The next measurement should take the current and the electrons' mean band energy on the same superlattice, at the same field. Together they give a time that neither gives alone. The figure shows the expected link for a model chain: one cosine band, dilute electrons, and a Boltzmann equation in which a single time $\tau$ restores thermal equilibrium.

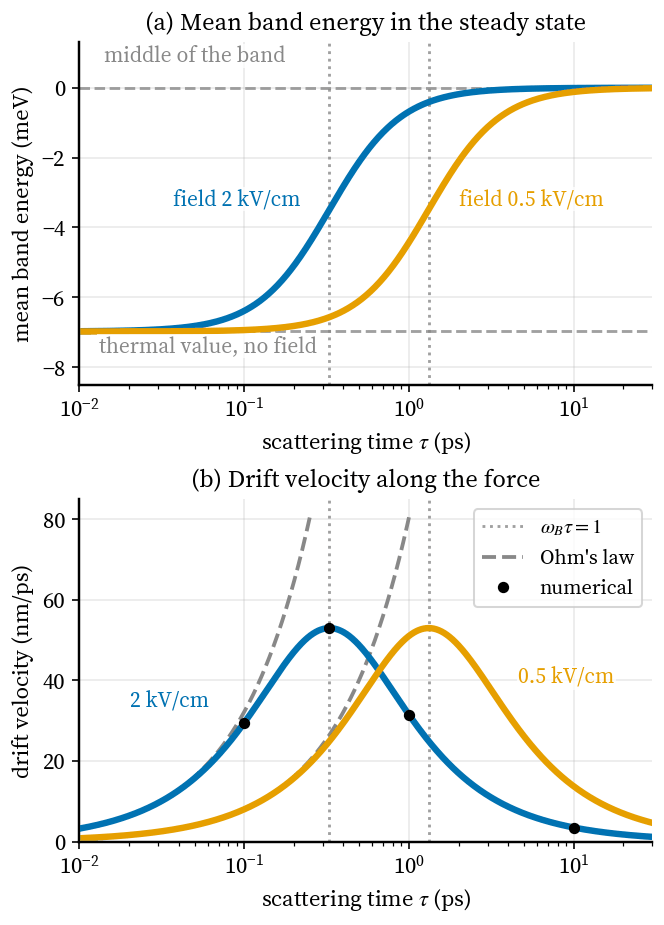

Follow the left dotted line through both panels. In (a), the blue curve stands about 3.5 meV above the thermal value. In (b), the drift $v$ read there, times the force $eF=0.2$ meV/nm, gives a heating power of about 10.6 meV/ps. Stored energy divided by power is a time, and it matches the position of the dotted line on the axis.

**What to test.** Real samples also scatter elastically, which reverses momentum without removing energy. Momentum then relaxes in $\tau_p$, shorter than the energy time $\tau_e$. For constant times, the two readings separate them:

$$\tau_e=\frac{E-E_{\rm th}}{eFv},\qquad \tau_p=\frac{\hbar^2 v}{eFd^2\,|E|}$$

Here $d$ is the period, $E$ the mean energy measured from mid-band, and $E_{\rm th}$ its value without field.

**Steps**

1. Fix the temperature and sweep the field up to the current maximum. Stop there, since a falling drift can split the sample into field domains.
2. Obtain $v$ from the current density and an independently measured carrier density.
3. Obtain $E$ from a spectroscopic measurement of the band occupation. Energy in motion across the chain must be counted separately, as it also takes up heating power.
4. Compute both times at each field.

**How to decide.** At the maximum, $E$ should lie midway between the dashed lines of (a) even if the times differ, so this checks the model but not their equality. The peak height does test equality: it scales as $\sqrt{\tau_p/\tau_e}$. With $\tau_e=4\tau_p$, the summit in (b) would drop to half its drawn height.